# Photoresponse non-uniformity and the single-frame SNR ceiling

## Setting and conventions

- Scientific CCD, full well $W=$ 100000 electrons, relative photoresponse non-uniformity $P=$ 0.8 %.
- Read noise: an assumed $s=$ 5 electrons rms. Results that contain $s$ belong to this model sensor.
- $N$: mean signal per pixel, in electrons. $P$: standard deviation of the pixel response divided by its mean.
- SNR: $N$ divided by the standard deviation of the pixel values in one uniformly lit frame. The spread includes both noise in time and differences between pixels.

Premises:

1. Dark signal is zero and the offset has been subtracted.
2. Pixel $i$ responds linearly, with mean signal $N(1+g_i)$. Over the pixels, $g_i$ has mean 0 and variance $P^2$.
3. The electron count of a pixel is Poisson distributed about its own mean.
4. Read noise has mean 0 and variance $s^2$, and is independent of the count.
5. $W$ is the largest usable mean signal. No pixel clips within the spread about it.

## Question

The sensor is exposed to full well, $N=W$. One thing is then changed, and everything else stays as it was:

- **A.** The read noise doubles.
- **B.** The exposure is halved.
- **C.** The non-uniformity $P$ is halved.
- **D.** The signal is doubled, in a well made twice as deep.
- **E.** Four frames are averaged, each exposed to $N=W$.

For each change: does the SNR rise or fall, and by how much? Reason first, then calculate.

## The result to reason from

Fix a pixel. Its value has mean $N(1+g_i)$ and variance $N(1+g_i)+s^2$. The law of total variance adds the average of the variances to the variance of the means:

$$V=\underbrace{s^2}_{\text{read}}+\underbrace{N}_{\text{shot}}+\underbrace{P^2N^2}_{\text{fixed pattern}},\qquad \mathrm{SNR}=\frac{N}{\sqrt{s^2+N+P^2N^2}} .$$

Divide $V$ by $N^2$:

$$y\equiv\frac{1}{\mathrm{SNR}^2}=\frac{s^2}{N^2}+\frac1N+P^2 .$$

Three consequences:

- **Ceiling.** The first two terms fall as $N$ grows, and the third stays. The SNR therefore rises with $N$ and tends to $1/P=$ 125 from below.
- **Crossover.** Fixed pattern exceeds shot noise when $PN>\sqrt N$, that is, when $N>1/P^2=$ 15625 electrons. The full well lies above this value.
- **Levers.** A change of $s$ or $N$ leaves the ceiling where it is. A change of $P$ moves it.

## Noise budget

Let $f_r=s^2/V$, $f_s=N/V$ and $f_p=P^2N^2/V$ be the shares of the variance, with $f_r+f_s+f_p=1$. They are also the shares of the three terms in $y$. At full well:

| Share | Value in % |
|---|---|
| read, $f_r$ | 0.00338 |
| shot, $f_s$ | 13.5 |
| fixed pattern, $f_p$ | 86.5 |

The starting SNR is 116.25. Removing both read and shot noise would leave $y=P^2$ and multiply the SNR by $1/\sqrt{f_p}$. The room below the ceiling is thus a rise of 7.53 %.

## Prediction by reasoning

Let a change multiply $y$ by $1+u$. The SNR is then multiplied by

$$q=(1+u)^{-1/2}.$$

This function is convex, so it lies above its tangent at $u=0$:

$$q>1-\tfrac{u}{2}\qquad(u>-1,\ u\neq0).$$

A fall in SNR is therefore smaller than $u/2$, and a rise is larger than $|u|/2$. The budget supplies $u$.

**A. Read noise doubled.** The read term grows fourfold, so $u=3f_r$. The SNR falls, by less than 0.00507 %. Read noise has the smallest share of the budget, and doubling it acts on that share alone.

**B. Exposure halved.** The term $1/N$ doubles, $s^2/N^2$ grows fourfold, and $P^2$ stays. Hence $u=f_s+3f_r$. The SNR falls, by less than 6.76 %. With shot noise alone, the fall would be $1-1/\sqrt2$, or 29.3 %. The fixed pattern shrinks together with the signal, and this softens the loss.

**C. Non-uniformity halved.** The term $P^2$ drops to a quarter, so $u=-\tfrac34f_p$. The SNR rises, by more than 32.4 %. The ceiling doubles, but the SNR does not: shot and read noise remain, so $u>-\tfrac34$ and $q<2$.

**D. Signal doubled.** The term $1/N$ halves and $s^2/N^2$ drops to a quarter, so $u=-\left(\tfrac12f_s+\tfrac34f_r\right)$. The SNR rises, by more than 3.38 %. The ceiling has not moved, so the rise stays below the room found above.

**E. Four frames averaged.** Take $g_i$ to be the same in every frame, and the shot and read noise to be independent from frame to frame. For $M$ frames, the variance in time is divided by $M$, while the differences between pixels survive:

$$\mathrm{SNR}_M=\frac{N}{\sqrt{(s^2+N)/M+P^2N^2}} .$$

With $M=4$, $u=-\tfrac34(f_s+f_r)$. The SNR rises, by more than 5.07 %, and again by less than the room below the ceiling. Without fixed pattern, four frames would double the SNR.

**Order of the rises.** Compare the reductions of $y$:

- E removes $\tfrac34f_s+\tfrac34f_r$, and D removes $\tfrac12f_s+\tfrac34f_r$. E therefore beats D.
- C removes $\tfrac34f_p$, and E removes $\tfrac34(f_s+f_r)$. At full well $f_p>f_s+f_r$, so C beats E.

## Calculation

Insert each changed value into the SNR formula, with $\mathrm{SNR}_M$ for E:

| Change | New SNR | Change of SNR in % |
|---|---|---|
| A. $s\to2s$ | 116.24 | −0.00507 |
| B. $N\to N/2$ | 109.10 | −6.14 |
| C. $P\to P/2$ | 196.11 | 68.7 |
| D. $N\to2N$ | 120.39 | 3.56 |
| E. $M=1\to4$ | 122.63 | 5.49 |

All five signs and bounds agree with the reasoning. For A, the bound and the calculated fall agree to within one part in a thousand, because they differ at second order in $u$.

Change C also moves two landmarks. The ceiling rises to $2/P=$ 250, and the crossover moves up fourfold, to 62500 electrons. The full well still lies above it.

## Small changes

Differentiate $\ln\mathrm{SNR}=-\tfrac12\ln y$:

$$\frac{\partial\ln\mathrm{SNR}}{\partial\ln s}=-f_r,\qquad
\frac{\partial\ln\mathrm{SNR}}{\partial\ln P}=-f_p,\qquad
\frac{\partial\ln\mathrm{SNR}}{\partial\ln N}=f_r+\tfrac12f_s .$$

Each exponent is read directly from the budget. At full well, the exponent for the signal is 0.0676, against $\tfrac12$ for shot noise alone. The exponent for $P$ is −0.865.

## The same changes at low signal

Now start from $N=$ 1000 electrons, with the original $P$ and $s$. This lies below the crossover. The starting SNR is 30.3, and the shares are:

- read: 2.30 %
- shot: 91.8 %
- fixed pattern: 5.88 %

**Reasoning.** Shot noise now has the largest share. Changes that act on it (B, D and E) gain strength, while C loses it. The expressions for $u$ still hold, with the new shares.

**Calculation.**

| Change | At full well, in % | At low signal, in % |
|---|---|---|
| A. read noise doubled | −0.00507 | −3.28 |
| B. exposure halved | −6.14 | −29.1 |
| C. $P$ halved | 68.7 | 2.28 |
| D. signal doubled | 3.56 | 38.2 |
| E. four frames averaged | 5.49 | 84.4 |

At full well the order of the three rises is C, E, D; at low signal it is E, D, C. C moves from first place to last, while E stays ahead of D.

## Halve $P$, or average four frames?

C and E give the same SNR when they remove equal parts of $y$, that is, when $f_p=f_s+f_r$:

$$P^2N^2=N+s^2\quad\Longrightarrow\quad N_\times=\frac{1+\sqrt{1+4P^2s^2}}{2P^2} .$$

The other root of the quadratic is negative for $s>0$. Here $N_\times=$ 15650 electrons.

- Below $N_\times$, averaging four frames gives the larger rise.
- Above $N_\times$, halving $P$ gives the larger rise.
- At $N_\times$, $y=2P^2$. The SNR before either change is $1/(\sqrt2\,P)=$ 88.4.

This gives a test from a single number. If the measured single-frame SNR exceeds the ceiling divided by $\sqrt2$, fixed pattern holds more than half of the variance, and halving $P$ gains more than averaging four frames. For $s=0$, $N_\times$ reduces to the crossover $1/P^2$.

The curves for halved $P$ and for four averaged frames cross at $N_\times$; beyond it, the four-frame curve flattens below the original ceiling $1/P$, while the curve for halved $P$ rises through it. Plotted is the SNR against the mean signal per frame, up to full well, with the read noise held at $s=$ 5 electrons and an original non-uniformity of $P=$ 0.8 %.

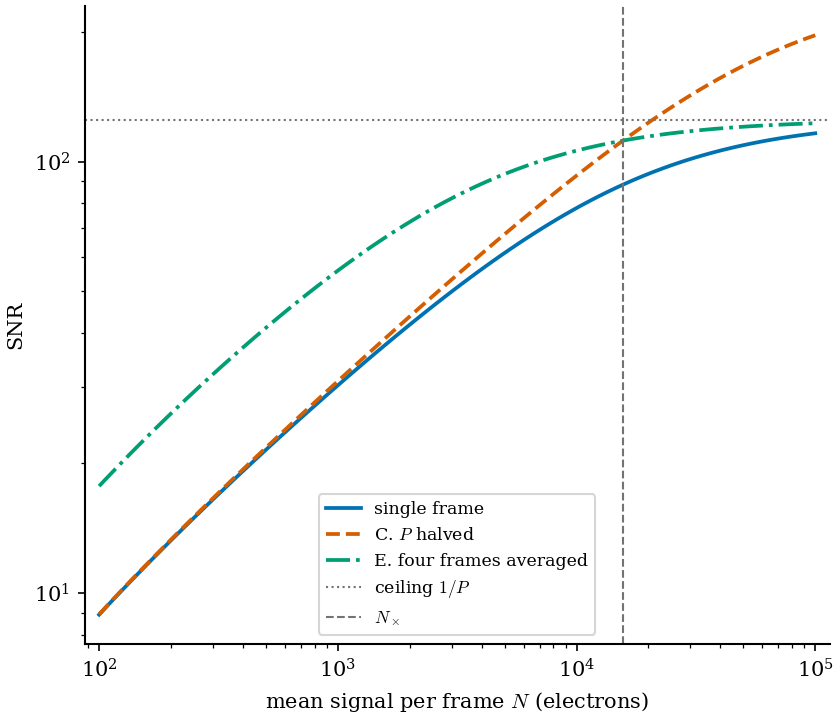

